Dear colleague,

Your plasma oxidation of silicon at 400 °C can be tested through the slope S = −d ln r/dx, where x is the oxide thickness and r = dx/dt. I compare three laws with constant parameters, all positive except A ≥ 0 and the arbitrary time offset τ:

Deal–Grove, x² + Ax = B(t + τ): r = B/(2x + A), so S = 2/(2x + A).
Direct logarithmic: r = v exp(−x/L), so S = 1/L.
Cabrera–Mott, high-field form: r = u exp(X/x), so S = X/x².

The Deal–Grove slope contains neither B nor τ. Since x > 0, any S above 2/A excludes a pure Deal–Grove law with that A, whatever its time offset.

The readings, made for this exercise, are:

x (nm): 2.00, 4.00, 6.00, 8.00, 10.00
r (pm/s): 78, 4.2, 1.4, 0.92, 0.66

I take independent standard errors, σ = 0.03 nm in each thickness and ε = 5 % in each rate, and propagate them to first order.

Between neighbouring readings i and j, with Δ = xⱼ − xᵢ, the mean of S is s = ln(rᵢ/rⱼ)/Δ. Errors change it by

δs = [δ ln rᵢ − δ ln rⱼ + s(δxᵢ − δxⱼ)]/Δ,

so its variance is 2(ε² + s²σ²)/Δ². In order of thickness, the slopes in nm⁻¹ are

1.46 ± 0.05, 0.55 ± 0.04, 0.21 ± 0.04, 0.17 ± 0.04.

The first, lowered by three standard errors, excludes every A above 1.5 nm. For smaller A, use the product xr, whose Deal–Grove derivative with respect to x is AB/(2x + A)² ≥ 0. That law therefore demands D = ln[xᵢrᵢ/(xⱼrⱼ)] ≤ 0. The variance of D is 2ε² + σ²(1/xᵢ² + 1/xⱼ²), and the first interval gives D = 2.23 ± 0.07, excluding every A ≥ 0.

Direct logarithmic growth demands equal slopes. The first and last share no reading, so their variances add; they differ by 22 standard errors, excluding this law too.

Cabrera–Mott growth is the straight line y = ln u + Xz, with y = ln r, z = 1/x and rates in pm/s. A thickness error shifts a point's residual by Sδx, so its weight is w = 1/(ε² + S²σ²). I evaluate S here with X = 11.9 nm, from the line through the end points. Write ⟨ ⟩ for weighted means, Q = Σw(z − ⟨z⟩)² and c = w(z − ⟨z⟩)/Q. Minimising χ² = Σw(y − ln u − Xz)² gives

X = Σcy, ln u = ⟨y⟩ − X⟨z⟩.

The variance of X is Σc²/w = 1/Q. Because Σc = 0, X and ⟨y⟩ are uncorrelated, so ln u has variance 1/Σw + ⟨z⟩²/Q. The results are

X = 11.99 ± 0.26 nm, u = 0.200 ± 0.010 pm/s,

with χ² = 2.2 for three degrees of freedom. Of the three laws, this one fits the readings.

The plot below compares S for the three laws with the four mean slopes, each placed at √(xᵢxⱼ), where X/x² equals its mean over the interval. The slopes follow the Cabrera–Mott curve with the fitted X = 11.99 nm, and at small thickness lie far above 1/x, the largest slope Deal–Grove allows (A = 0). They also fall steadily, whereas the direct logarithmic law gives a constant, drawn here with L = 1.68 nm from the first and last readings.

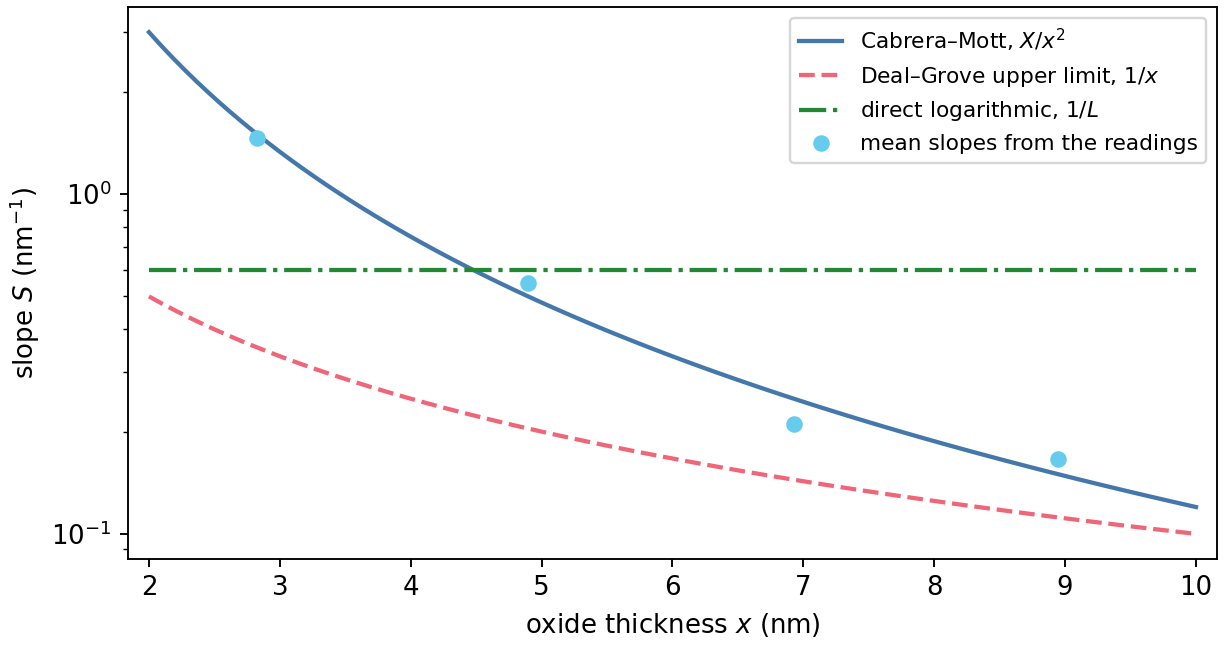

A common calibration factor in the rates changes neither s nor X. A common excess h in the thickness readings leaves s unchanged too, but the true inverse thickness is then z + hz² to first order, so the fitted X rises by hXΣcz². An assumed h = 0.1 nm gives 0.67 nm, more than the random error.

Finally, let a fixed voltage V across the oxide lower the hopping barrier of a singly charged ion by eaV/x, where e is the elementary charge and a the distance from well to barrier top. The Boltzmann factor at temperature T gives X = eaV/(kT). With an assumed a = 0.25 nm, the model's voltage is 2.78 ± 0.06 V, its random relative error being that of X.

With best regards,
Your colleague in theory